\section*{Coupled-cluster orders and model parameters from a doubly excited $^1\Delta$ state}

\textbf{Lecturer.} Take a model of a diatomic hydride cation, of the kind of the silane fragment SiH$^+$, with four valence electrons. Its closed-shell reference determinant $|0\rangle$ fills two $\sigma$ orbitals, a bonding orbital $b$ and a lone pair $l$. The empty orbitals are an antibonding $\sigma$ orbital $a$ and a degenerate pair $\pi_\pm$ with angular momentum $\pm\hbar$ about the axis. Moving both electrons from $l$ to $\pi_+$ gives one component of a doubly excited $^1\Delta$ state. The Hamiltonian is
\begin{equation}
H(\lambda)=F+\lambda\Phi ,
\end{equation}
where $F$ is the Fock operator, diagonal in the canonical Hartree--Fock orbitals, and the fluctuation potential $\Phi$ contains at most two-body terms. The orbitals and their energies stay fixed as $\lambda$ varies, and $\lambda=1$ is the full interaction.

The table gives the $^1\Delta$ excitation energy $\omega$ in eV from full configuration interaction (FCI) and from the coupled-cluster methods CC2, CCSD and CC3, whose labels are hidden. The values are made for the exercise and belong to the model. They are rounded to four decimals, so each is in error by at most $\eta=0.05$ meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ & FCI & I & II & III\\
\hline
$1/4$ & 9.2011 & 9.2509 & 9.2039 & 9.8437\\
$1/2$ & 8.4605 & 8.6580 & 8.4813 & 9.8437\\
$1$ & 6.7028 & 7.4723 & 6.8502 & 9.8437\\
\hline
\end{tabular}
\end{center}

Your problem is to identify the columns, infer the parameters of the Hamiltonian, and bound the errors that the rounding causes.

\textbf{Student.} All three methods contain double excitations. What could tell them apart before I know anything about $\Phi$?

\textbf{Lecturer.} The power of $\lambda$ with which each departs from FCI. We call an excitation energy correct through order $k$ if its difference from FCI is $O(\lambda^{k+1})$, and we can bound that power without knowing $\Phi$.

\subsection*{Orders of the Jacobian blocks}

\textbf{Lecturer.} Let $\tau_\mu$ create the excited determinant $|\mu\rangle=\tau_\mu|0\rangle$, and call the number of electrons it moves its rank. Then $[F,\tau_\mu]=\varepsilon_\mu\tau_\mu$, where the orbital-energy difference $\varepsilon_\mu$ is taken to be positive. The cluster operator is $T=\sum_\mu t_\mu\tau_\mu=T_1+T_2+\dots$, sorted by rank, and its amplitudes are the solution of
\begin{equation}
\Omega_\mu=\varepsilon_\mu t_\mu+\lambda\langle\mu|e^{-T}\Phi e^{T}|0\rangle=0
\label{eq:amp}
\end{equation}
that vanishes at $\lambda=0$. In coupled-cluster response theory the excitation energies are the eigenvalues of the Jacobian
\begin{equation}
A_{\mu\nu}=\frac{\partial\Omega_\mu}{\partial t_\nu}
=\varepsilon_\mu\delta_{\mu\nu}+\lambda\langle\mu|e^{-T}[\Phi,\tau_\nu]e^{T}|0\rangle .
\label{eq:jac}
\end{equation}
With all ranks kept they equal the FCI excitation energies. CCS, CCSD and CCSDT keep the ranks up to $N=1$, 2 and 3. CC2 and CC3 are CCSD and CCSDT with the equation of the highest rank replaced by
\begin{equation}
\begin{aligned}
\text{CC2:}\quad&\varepsilon_{\mu_2}t_{\mu_2}+\lambda\langle\mu_2|\tilde\Phi|0\rangle=0,\\
\text{CC3:}\quad&\varepsilon_{\mu_3}t_{\mu_3}+\lambda\langle\mu_3|[\tilde\Phi,T_2]|0\rangle=0,
\end{aligned}
\label{eq:ccn}
\end{equation}
where $\tilde\Phi=e^{-T_1}\Phi e^{T_1}$ and the subscript on $\mu$ is the rank. The Jacobian of each method is the derivative of its own equations.

\textbf{Student.} A two-body operator connects singles with triples. Why doesn't a singly excited state feel the triples in second order, with one factor $\lambda$ to go up and one to come back?

\textbf{Lecturer.} Because Eq.~\eqref{eq:jac} contains a commutator. The commutator of $\Phi$ with a single excitation is again at most a two-body operator, and it cannot make a triple from $|0\rangle$. More generally, expand the exponentials into nested commutators of $\Phi$ with excitation operators of ranks $n_1,n_2,\dots$. Each commutator contracts at least one pair of operators, so it adds at most $n_i-1$ to the number of bodies involved. Also, $\Phi$ lowers the rank by at most two. Acting on $|0\rangle$, the nested commutator therefore produces ranks $m$ with
\begin{equation}
\sum_i n_i-2\;\le\; m\;\le\;2+\sum_i(n_i-1).
\label{eq:rank}
\end{equation}
Solve Eq.~\eqref{eq:amp} by iteration from $T=0$. If each $T_n$ is $O(\lambda^{n-1})$ at one step, a term of rank $m$ at the next step has order at least $1+\sum_i(n_i-1)\ge m-1$, so the property persists. Brillouin's theorem, $\langle\mu_1|\Phi|0\rangle=0$, removes the first-order singles. Hence
\begin{equation}
T_1=O(\lambda^2),\qquad T_n=O(\lambda^{n-1})\quad(n\ge2).
\end{equation}

Now let $A_{mn}$ be the block with rows of rank $m$ and columns of rank $n$. One of the operators in Eq.~\eqref{eq:rank} is then $\tau_\nu$, which has rank $n$ and carries no power of $\lambda$. The right inequality gives $A_{mn}=O(\lambda^{m-n})$ for $m>n$, and the left one gives $A_{mn}=0$ for $n>m+2$. For ranks 1 to 4, with $\varepsilon$ the diagonal matrix of the $\varepsilon_\mu$, the lowest possible powers are
\begin{equation}
A-\varepsilon\sim
\begin{pmatrix}
\lambda&\lambda&\lambda&0\\
\lambda&\lambda&\lambda&\lambda\\
\lambda^2&\lambda&\lambda&\lambda\\
\lambda^3&\lambda^2&\lambda&\lambda
\end{pmatrix}.
\label{eq:blocks}
\end{equation}

\subsection*{From blocks to excitation energies}

\textbf{Student.} Those are orders of matrix elements, and the matrix is not symmetric. How do they become orders of an eigenvalue?

\textbf{Lecturer.} Suppose that at $\lambda=0$ the state has rank $r$ and is nondegenerate among the excitations that share its conserved quantum numbers. Rayleigh--Schr\"odinger theory then applies, whether or not the perturbation is symmetric, and converges for small enough $\lambda$. Each term of the eigenvalue is a product of elements of $A-\varepsilon$ along closed paths from the state back to itself, divided by zeroth-order energy differences. Climbing $j$ ranks costs at least $j$ powers of $\lambda$. Descending $j$ ranks costs at least $\lceil j/2\rceil$, which is $j/2$ rounded up, because one step descends at most two ranks. A path that visits rank $m\ge r$ thus has order at least
\begin{equation}
L(r,m)=(m-r)+\left\lceil\frac{m-r}{2}\right\rceil .
\label{eq:cost}
\end{equation}
Your excursion from singles to triples costs $L(1,3)=3$. A method that stops at rank $N$ loses paths from order $L(r,N+1)$ onwards.

\textbf{Student.} That would put CC2 level with CCSD, and CC3 level with CCSDT. Where is the price of Eq.~\eqref{eq:ccn}?

\textbf{Lecturer.} In the simplified blocks, which are the second source of error. In CC2, $A_{21}$ is right in first order and lacks second-order terms, while $A_{22}$ is reduced to $\varepsilon$. In CC3, $A_{31}$ is right in second order, $A_{32}$ is right in first order, and $A_{33}$ is reduced to $\varepsilon$. In both methods a path through the top rank is therefore right at order $L(r,N)$ and can be wrong at order $L(r,N)+1$. For a doubly excited state in CC2 this is $L(2,2)+1=1$.

\textbf{Student.} You have also assumed that the blocks you keep are evaluated with the right amplitudes. Truncation changes the amplitudes too.

\textbf{Lecturer.} That is the third source. CCS lacks the first-order $T_2$. CC2 and CCSD lack the second-order $T_3$, and CC2 also misses second-order terms of $T_2$. CC3 and CCSDT lack the third-order $T_4$, and CC3 also misses third-order terms of $T_3$. An amplitude enters the Jacobian and the other amplitude equations with a factor $\lambda$, so its error appears there at least one order later. This gives the lower bounds 2, 3, 3 and 4 on the order for CCS, CC2, CCSD and CC3.

For CCSDT the retained amplitudes are right through third order, so their errors reach the Jacobian in fifth order. The missing $T_4$ can enter $A_{mn}$ in fourth order, but the left side of Eq.~\eqref{eq:rank} requires $m\ge n+2$. Among the retained blocks that leaves $A_{31}$, and a closed path through it needs a further step, which again gives fifth order.

The next table lists a lower bound on the order at which each source enters the excitation energy. The lowest entry for a method, minus one, is the order through which it is correct.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & CCS & CC2 & CCSD & CC3 & CCSDT\\
\hline
\multicolumn{6}{l}{Singly excited states, $r=1$}\\
missing ranks & 2 & 3 & 3 & 5 & 5\\
simplified blocks & -- & 3 & -- & 4 & --\\
amplitudes & 2 & 3 & 3 & 4 & 5\\
\textbf{correct through} & \textbf{1} & \textbf{2} & \textbf{2} & \textbf{3} & \textbf{4}\\
\hline
\multicolumn{6}{l}{Doubly excited states, $r=2$}\\
missing ranks & -- & 2 & 2 & 3 & 3\\
simplified blocks & -- & 1 & -- & 3 & --\\
amplitudes & -- & 3 & 3 & 4 & 5\\
\textbf{correct through} & -- & \textbf{0} & \textbf{1} & \textbf{2} & \textbf{2}\\
\hline
\end{tabular}
\end{center}

CCS has no entry for $r=2$ because its Jacobian contains no doubles.

\subsection*{Identifying the columns}

\textbf{Student.} These are lower bounds, since a coefficient may vanish. How can lower bounds identify anything?

\textbf{Lecturer.} By exclusion. Write the departure of a column from FCI as $E(\lambda)=\omega-\omega_{\mathrm{FCI}}=C\lambda^p(1+\beta\lambda+\dots)$. Doubling $\lambda$ defines an effective exponent
\begin{equation}
p_{\mathrm{eff}}=\log_2\frac{E(2\lambda)}{E(\lambda)}=p+\frac{\beta\lambda}{\ln2}+O(\lambda^2).
\label{eq:peff}
\end{equation}
Each $E$ is a difference of two readings and is uncertain by at most $2\eta$. We take all error bounds to first order in $\eta$, and the sign $\pm$ will denote such a bound. Since $\delta\ln|E|=\delta E/E$,
\begin{equation}
|\delta p_{\mathrm{eff}}|\le\frac{2\eta}{\ln2}\left(\frac1{|E(\lambda)|}+\frac1{|E(2\lambda)|}\right).
\label{eq:dp}
\end{equation}
The rows $\lambda=1/4$ and $1/2$ give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
Column & $E(1/4)$ in meV & $E(1/2)$ in meV & $p_{\mathrm{eff}}$\\
\hline
I & 49.8 & 197.5 & $1.988\pm0.004$\\
II & 2.8 & 20.8 & $2.89\pm0.06$\\
III & 642.6 & 1383.2 & $1.1060\pm0.0003$\\
\hline
\end{tabular}
\end{center}

Take the nearest integers as the leading powers. Column III has $p=1$, which CCSD and CC3 cannot have, so it is CC2. Column I has $p=2$, which CC3 cannot have, so it is CCSD. Column II is then CC3.

\textbf{Student.} None of your three intervals contains an integer. Shouldn't we go to smaller $\lambda$ before believing this?

\textbf{Lecturer.} That would reduce the drift term in Eq.~\eqref{eq:peff}, but the bound \eqref{eq:dp} grows as $\lambda^{-p}$ at fixed rounding. We keep the assignment as a hypothesis and require a fitted Hamiltonian to reproduce the non-integer values.

\subsection*{Inferring the Hamiltonian}

\textbf{Lecturer.} Assume the form
\begin{equation}
\Phi=\frac u4\,N_\pi(2-N_l)+\frac{g}{2\sqrt2}\,N_\pi\,(X+X^\dagger),
\qquad
X=c^\dagger_{a\uparrow}c_{b\uparrow}+c^\dagger_{a\downarrow}c_{b\downarrow}.
\end{equation}
Here $N_\pi$ and $N_l$ count the electrons in the $\pi$ pair and in $l$, and $c^\dagger$ and $c$ create and annihilate electrons. The first term couples $\pi$ electrons to holes in the lone pair, and the second lets them polarise the bond. There are four unknowns: $u$, $g$, the orbital-energy gap $D$ from $b$ to $a$, and $\omega_0$, which is twice the gap from $l$ to $\pi$. The sign of $g$ depends on the phase of $a$, and we choose $g>0$.

Both terms contain $N_\pi$, so $\Phi|0\rangle=0$. Then $T=0$ solves the amplitude equations of every method, and the full Jacobian is the matrix of $H$ measured from the reference energy. The spin and the occupations of $l$, $\pi_+$ and $\pi_-$ are conserved. The singlets with $l$ and $\pi_-$ empty and $\pi_+$ filled are $b^2\pi_+^2$, $ba\,\pi_+^2$ and $a^2\pi_+^2$, of ranks 2, 3 and 4. The operator $X$ takes each to the next with matrix element $\sqrt2$, so in this basis
\begin{equation}
A=\begin{pmatrix}
\omega_0+\lambda u&\lambda g&0\\
\lambda g&\omega_0+D+\lambda u&\lambda g\\
0&\lambda g&\omega_0+2D+\lambda u
\end{pmatrix}.
\label{eq:model}
\end{equation}
Measured from the central diagonal element, its eigenvalues are $0$ and $\pm\sqrt{D^2+2\lambda^2g^2}$, and our state is the lowest. CCSD keeps the first diagonal element, and CC2 keeps the zeroth-order part of that element:
\begin{equation}
\begin{aligned}
\omega_{\mathrm{CC2}}&=\omega_0,\qquad \omega_{\mathrm{CCSD}}=\omega_0+\lambda u,\\
\omega_{\mathrm{FCI}}&=\omega_0+\lambda u+D-\sqrt{D^2+2\lambda^2g^2}.
\end{aligned}
\label{eq:energies}
\end{equation}
CC3 keeps the upper left $2\times2$ block with the triple's diagonal element reduced to $\omega_0+D$. Its energy is the lower root of
\begin{equation}
(\omega_{\mathrm{CCSD}}-\omega_{\mathrm{CC3}})(\omega_0+D-\omega_{\mathrm{CC3}})=\lambda^2g^2 .
\label{eq:cc3}
\end{equation}

\textbf{Student.} With $T=0$ many terms of the general count are absent. Does this model reach the bounds at all?

\textbf{Lecturer.} Expand the roots. Relative to CCSD, FCI lies at $-\lambda^2g^2/D+O(\lambda^4)$ and CC3 at $-\lambda^2g^2/(D-\lambda u)+O(\lambda^4)$. The leading errors are therefore
\begin{equation}
E_{\mathrm{CC2}}\simeq-\lambda u,\qquad
E_{\mathrm{CCSD}}\simeq\frac{\lambda^2g^2}{D},\qquad
E_{\mathrm{CC3}}\simeq-\frac{\lambda^3ug^2}{D^2},
\end{equation}
and all three bounds are reached when $u$ and $g$ are nonzero. Your objection does apply to CCSDT, which keeps the $2\times2$ block unchanged and has the leading error $\lambda^4g^4/(2D^3)$. A third-order path through the quadruple must return by $A_{24}$, and that element is zero in Eq.~\eqref{eq:model}.

\textbf{Student.} I can read $\omega_0$ from column III and then $u$ from column I. But the leading difference between CCSD and CC3 contains $g$ and $D$ in the single combination $g^2/D$. How do you separate them?

\textbf{Lecturer.} By using Eq.~\eqref{eq:cc3} unexpanded at two couplings, $\lambda_1=1/2$ and $\lambda_2=1$. Call the CCSD readings $y_i$ and the CC3 readings $z_i$, and define $s_i=y_i-z_i$, $x_i=\lambda_i^2/s_i$ and $B=\omega_0+D$. The equation becomes a straight line,
\begin{equation}
z_i=B-g^2x_i ,
\label{eq:line}
\end{equation}
and the inversion is
\begin{equation}
u=y_2-\omega_0,\qquad
g^2=\frac{z_1-z_2}{x_2-x_1},\qquad
D=z_1+g^2x_1-\omega_0 .
\label{eq:inv}
\end{equation}
The data give $x_1=1.4148$ eV$^{-1}$ and $x_2=1.6075$ eV$^{-1}$. The model's parameters are $\omega_0=9.8437$ eV, $u=-2.3714$ eV, $g=2.910$ eV and $D=10.62$ eV.

\subsection*{How the rounding carries through}

\textbf{Student.} The data have four decimals. Why do you quote two for $D$?

\textbf{Lecturer.} The first two parameters are read off directly, with $|\delta\omega_0|\le\eta$ and $|\delta u|\le2\eta$, but the other two pass through two subtractions. Differentiate Eq.~\eqref{eq:line}, using $\delta x_i=-x_i(\delta y_i-\delta z_i)/s_i$:
\begin{equation}
\delta B-x_i\,\delta(g^2)=e_i,\qquad
e_i=(1+k_i)\,\delta z_i-k_i\,\delta y_i,\qquad
k_i=\frac{\lambda_i^2g^2}{s_i^2}.
\end{equation}
The first subtraction, which forms $s_i$, thus gives $|e_i|\le(1+2k_i)\eta$, with $k_1=67.8$ and $k_2=21.9$. Solving the two linear equations brings in the second subtraction:
\begin{equation}
\delta(g^2)=\frac{e_1-e_2}{x_2-x_1},\qquad
\delta D=\frac{x_2e_1-x_1e_2}{x_2-x_1}-\delta\omega_0 .
\label{eq:lin}
\end{equation}
The largest values that the rounding permits are
\begin{equation}
\begin{aligned}
|\delta(g^2)|&\le\frac{2(1+k_1+k_2)}{x_2-x_1}\,\eta,\\
|\delta D|&\le\left[1+\frac{x_2(1+2k_1)+x_1(1+2k_2)}{x_2-x_1}\right]\eta .
\end{aligned}
\label{eq:bounds}
\end{equation}
With $\delta g=\delta(g^2)/(2g)$ we obtain
\begin{equation}
g=(2.910\pm0.008)\ \mathrm{eV},\qquad
D=(10.62\pm0.07)\ \mathrm{eV}.
\end{equation}
The bound on $D$ is 1470 times $\eta$. Your objection about $g^2/D$ reappears in the denominator: since $x_i=(D-\lambda_iu+s_i)/g^2$, the leading term $D/g^2$ cancels in $x_2-x_1$. The separation of $g$ from $D$ rests on the third and higher orders of the CC3 energy.

\textbf{Student.} Then why leave out the row $\lambda=1/4$, where the coupling is weakest?

\textbf{Lecturer.} Equation~\eqref{eq:cc3} holds at each of the three couplings, so weak coupling brings no advantage to the inversion. To leading order $k_i=D^2/(\lambda_i^2g^2)$, which grows as the coupling falls. That row has $k=240$, larger than either of the factors we used.

\subsection*{Testing the inferred model}

\textbf{Student.} The FCI column did not enter Eq.~\eqref{eq:inv}, so it can test the fit. But with $D$ uncertain by 73 meV, how sharp can the test be?

\textbf{Lecturer.} The errors of $D$ and $g^2$ come from the same $e_1$ and $e_2$, and they partly cancel. At $\lambda=1$, Eq.~\eqref{eq:energies} reads $\omega_{\mathrm{FCI}}=y_2+D-R$ with $R=\sqrt{D^2+2g^2}$. Setting $\alpha=1-D/R$, we have
\begin{equation}
\delta\omega_{\mathrm{FCI}}=\delta y_2+\alpha\,\delta D-\frac{\delta(g^2)}{R}.
\label{eq:dw}
\end{equation}
Inserting Eq.~\eqref{eq:lin} before taking absolute values gives
\begin{equation}
\begin{aligned}
\delta\omega_{\mathrm{FCI}}&=\delta y_2-\alpha\,\delta\omega_0+q_1e_1+q_2e_2,\\
q_1&=\frac{\alpha x_2-1/R}{x_2-x_1},\qquad q_2=\frac{1/R-\alpha x_1}{x_2-x_1},
\end{aligned}
\end{equation}
and hence
\begin{equation}
|\delta\omega_{\mathrm{FCI}}|\le\bigl[1+\alpha+|q_1|(1+2k_1)+|q_2|(1+2k_2)\bigr]\eta .
\end{equation}
With $q_1=0.108$ and $q_2=-0.041$ the bound is 0.88 meV. Putting the separate bounds \eqref{eq:bounds} into Eq.~\eqref{eq:dw} would give 9.2 meV, about ten times as much. The prediction is $(6.7027\pm0.0009)$ eV, and the tabulated 6.7028 eV lies inside that interval.

\textbf{Student.} That leaves the exponents that were not integers.

\textbf{Lecturer.} Evaluate Eqs.~\eqref{eq:energies} and \eqref{eq:cc3} at $\lambda=1/4$ and $1/2$ with the inferred parameters, and form $p_{\mathrm{eff}}$ from the results. You get 1.1061 for CC2, 1.990 for CCSD and 2.94 for CC3. Each lies within the rounding bound of the value from columns III, I and II respectively, so the higher orders of the model account for the offsets from 1, 2 and 3. The data thus agree with a Hamiltonian whose doubly excited $^1\Delta$ energy is correct through order 0 in CC2, order 1 in CCSD and order 2 in CC3, and in each case no further.

Forming $p_{\mathrm{eff}}$ amounts to taking the slope of $E(\lambda)$ between $\lambda$ and $2\lambda$ on logarithmic axes, and the figure shows $E(\lambda)$ on such axes for the inferred $u=-2.3714$ eV, $g=2.910$ eV and $D=10.62$ eV. The curves for CC2, CCSD and CC3 are nearly straight, with slopes that approach 1, 2 and 3 at weak coupling. The points are the departures of columns III, I and II from the FCI column, and they fall on these curves at all three couplings.

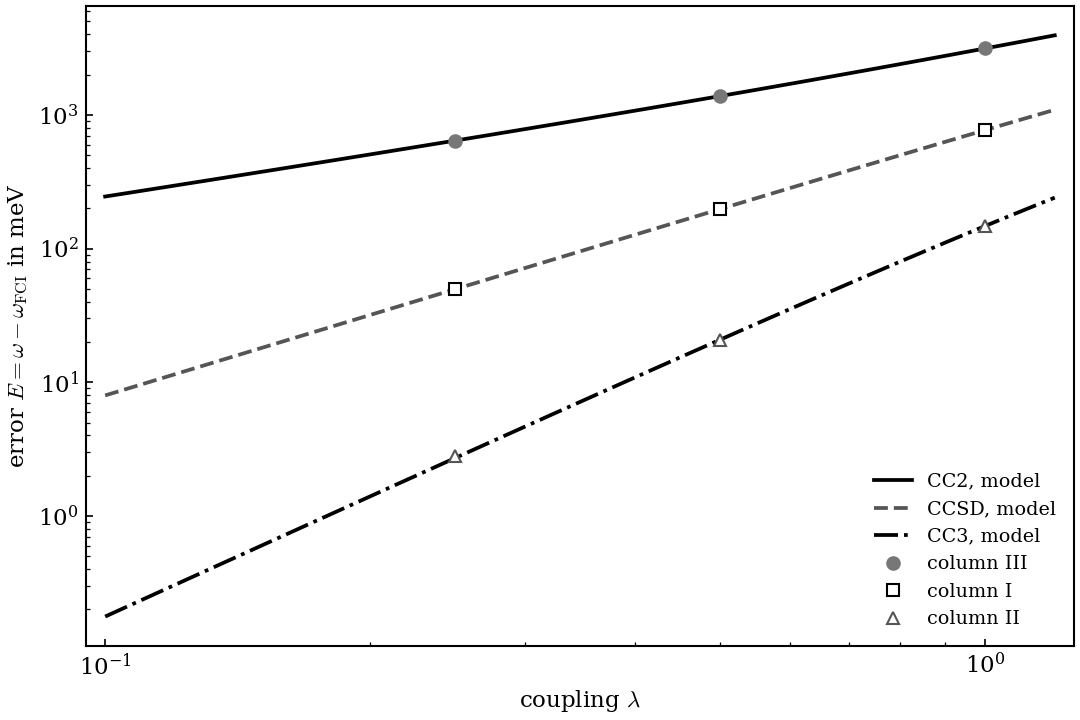

